\section*{Sliding distance and most-used radius of a polishing pad}

\subsection*{Problem}

A circular coupon of diameter $D=50\ \mathrm{mm}$ is polished face down on a bench polisher. The pad turns about a fixed axis $O$. The coupon turns about its own centre $C$, which is held at the offset $e=60\ \mathrm{mm}$ from $O$. Pad and coupon turn in the same sense at the same rate, $f=1.5$ turns per second, for a time $t=120\ \mathrm{s}$.

Both surfaces are treated as rigid planes that touch over the whole coupon face, and the pad extends beyond the coupon on every side. The sliding distance $s$ of a pad point is the length of the path that it travels relative to the coupon, while beneath it, during one turn of the pad. The most-used radius is the pad radius at which $s$ is greatest.

\begin{enumerate}
\item[(a)] Find the relative speed of pad and coupon.
\item[(b)] Derive $s$ as a function of the pad radius $\rho$, and evaluate it at $\rho=40$, $60$ and $80\ \mathrm{mm}$.
\item[(c)] Find the most-used radius and the sliding distance there.
\item[(d)] Find the area-weighted mean of $s$ over the swept band of the pad, and the ratio of the maximum to this mean.
\item[(e)] Find the sliding distance accumulated during the whole run at the most-used radius, and its mean over the band.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Relative speed.}
Let $\mathbf r$ be the position of a contact point measured from $O$, let $\mathbf e$ be the vector from $O$ to $C$, and let $\hat{\mathbf z}$ be the unit vector along the rotation axes. With the common angular velocity $\omega=2\pi f$, the velocities of the pad and of the coupon at this point are
\begin{equation}
\mathbf v_{\mathrm{pad}}=\omega\,\hat{\mathbf z}\times\mathbf r,
\qquad
\mathbf v_{\mathrm{coupon}}=\omega\,\hat{\mathbf z}\times(\mathbf r-\mathbf e).
\end{equation}
Their difference does not contain $\mathbf r$:
\begin{equation}
\mathbf v_{\mathrm{pad}}-\mathbf v_{\mathrm{coupon}}
=\omega\,\hat{\mathbf z}\times\mathbf e,
\qquad
v=\omega e=2\pi f e .
\label{eq:speed}
\end{equation}
The relative speed is therefore the same at every contact point and at every time. Its value is
\begin{equation}
v=2\pi\,(1.5\ \mathrm{s^{-1}})(60\ \mathrm{mm})
=565\ \mathrm{mm\,s^{-1}} .
\end{equation}

\paragraph{(b) Sliding distance per turn.}
The coupon radius is $R=D/2=25\ \mathrm{mm}$, so $e>R$ and the pad centre lies outside the coupon. Let $\theta$ be the angle at $O$ between the line $OC$ and the line to a pad point at radius $\rho$. By the law of cosines, the point is beneath the coupon when
\begin{equation}
\rho^2+e^2-2\rho e\cos\theta\le R^2 .
\end{equation}
This condition is $-\varphi\le\theta\le\varphi$, where
\begin{equation}
\cos\varphi=\frac{\rho^2+e^2-R^2}{2\rho e}.
\label{eq:phi}
\end{equation}
The right-hand side is positive because $e>R$. It does not exceed 1 when $(\rho-e)^2\le R^2$, so the swept band is
\begin{equation}
e-R\le\rho\le e+R,
\qquad
35\ \mathrm{mm}\le\rho\le 85\ \mathrm{mm}.
\end{equation}
In each turn the point sweeps the angle $2\varphi$ beneath the coupon, which takes the time $2\varphi/\omega$. Multiplication by the constant speed $\omega e$ from \eqref{eq:speed} gives
\begin{equation}
s(\rho)=\omega e\,\frac{2\varphi}{\omega}
=2e\arccos\!\left(\frac{\rho^2+e^2-R^2}{2\rho e}\right),
\label{eq:s}
\end{equation}
with the angle in radians. The rotation rate cancels: a faster pad slides faster, but each passage is shorter in the same proportion.

For the first radius the substitution reads
\begin{equation}
\cos\varphi=
\frac{(40\ \mathrm{mm})^2+(60\ \mathrm{mm})^2-(25\ \mathrm{mm})^2}
{2(40\ \mathrm{mm})(60\ \mathrm{mm})}
=0.9531,
\end{equation}
\begin{equation}
s=2(60\ \mathrm{mm})(0.3074)=36.9\ \mathrm{mm}.
\end{equation}
The three requested values are:

\begin{center}
\begin{tabular}{cccc}
\hline
$\rho$ (mm) & $\cos\varphi$ & $\varphi$ (rad) & $s$ (mm)\\
\hline
40 & 0.9531 & 0.3074 & 36.9\\
60 & 0.9132 & 0.4197 & 50.4\\
80 & 0.9766 & 0.2169 & 26.0\\
\hline
\end{tabular}
\end{center}

\paragraph{(c) Most-used radius.}
Since $s=2e\varphi$ and the cosine decreases between $0$ and $\pi/2$, the greatest $s$ occurs where $\cos\varphi$ is least. Differentiation of \eqref{eq:phi} gives
\begin{equation}
\frac{d(\cos\varphi)}{d\rho}
=\frac{\rho^2-(e^2-R^2)}{2\rho^2e}.
\end{equation}
The derivative is negative below $\rho_*=\sqrt{e^2-R^2}$ and positive above it, so $\cos\varphi$ has its minimum at
\begin{equation}
\rho_*=\sqrt{(60\ \mathrm{mm})^2-(25\ \mathrm{mm})^2}
=54.5\ \mathrm{mm}.
\end{equation}
Because $\rho_*^2=(e-R)(e+R)$, this radius is the geometric mean of the two band edges and lies inside the band. It is smaller than $e$, so the most-used track runs on the pad-centre side of $C$.

At $\rho_*$, equation \eqref{eq:phi} becomes $\cos\varphi_*=\sqrt{e^2-R^2}/e$. Hence $\sin\varphi_*=R/e$, and
\begin{equation}
s_{\max}=2e\arcsin\frac{R}{e}
=2(60\ \mathrm{mm})
\arcsin\!\left(\frac{25\ \mathrm{mm}}{60\ \mathrm{mm}}\right)
=51.6\ \mathrm{mm}.
\end{equation}

\paragraph{(d) Mean over the swept band.}
A circle of radius $\rho$ about $O$ has an arc of length $2\varphi\rho$ inside the coupon. Adding the strips of area $2\varphi\rho\,d\rho$ gives the coupon area:
\begin{equation}
\int_{e-R}^{e+R}2\varphi\,\rho\,d\rho=\pi R^2 .
\label{eq:area}
\end{equation}
The swept band has the area
\begin{equation}
A=\pi\left[(e+R)^2-(e-R)^2\right]=4\pi eR .
\end{equation}
With $s=2e\varphi$ and \eqref{eq:area}, the area-weighted mean is
\begin{equation}
\bar s=\frac{1}{A}\int_{e-R}^{e+R}s(\rho)\,2\pi\rho\,d\rho
=\frac{2\pi e\,(\pi R^2)}{4\pi eR}
=\frac{\pi R}{2}.
\end{equation}
The offset cancels as long as $e>R$. For this coupon
\begin{equation}
\bar s=\frac{\pi(25\ \mathrm{mm})}{2}
=39.3\ \mathrm{mm},
\qquad
\frac{s_{\max}}{\bar s}=1.31.
\end{equation}

The sliding distance climbs steeply from both edges of the swept band to a broad maximum at $\rho_*$, and it exceeds the mean $\bar s$ over more than half of the band's width. The plot shows $s(\rho)$ from \eqref{eq:s} for the fixed values $e=60\ \mathrm{mm}$ and $R=25\ \mathrm{mm}$.

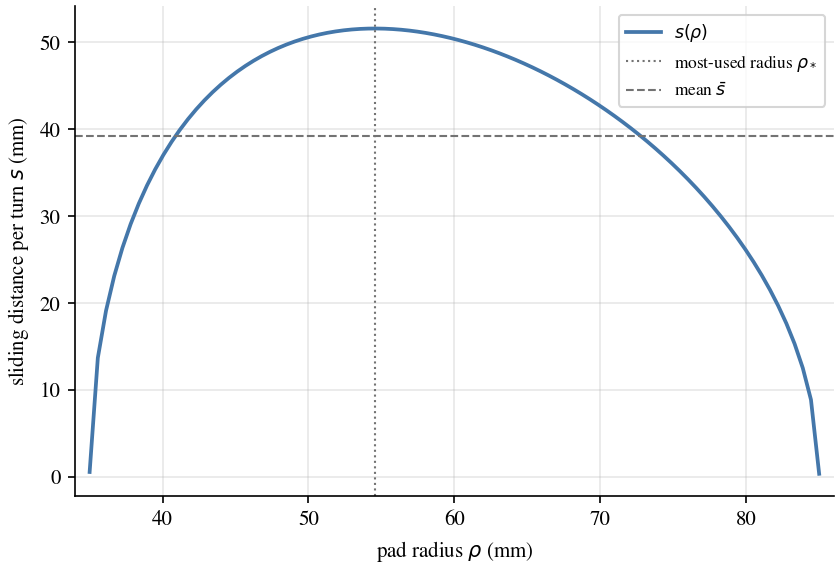

\paragraph{(e) Whole run.}
The pad makes
\begin{equation}
N=ft=(1.5\ \mathrm{s^{-1}})(120\ \mathrm{s})=180
\end{equation}
complete turns. After a whole number of turns, every pad point at radius $\rho$ has accumulated $Ns(\rho)$, whatever its starting angle. Therefore
\begin{equation}
Ns_{\max}=9.28\ \mathrm{m},
\qquad
N\bar s=7.07\ \mathrm{m}.
\end{equation}

\paragraph{Answers.}
The relative speed is $565\ \mathrm{mm\,s^{-1}}$. The most-used pad radius is $54.5\ \mathrm{mm}$, where the pad slides $51.6\ \mathrm{mm}$ per turn and $9.28\ \mathrm{m}$ in the run. The corresponding means over the swept band are $39.3\ \mathrm{mm}$ and $7.07\ \mathrm{m}$.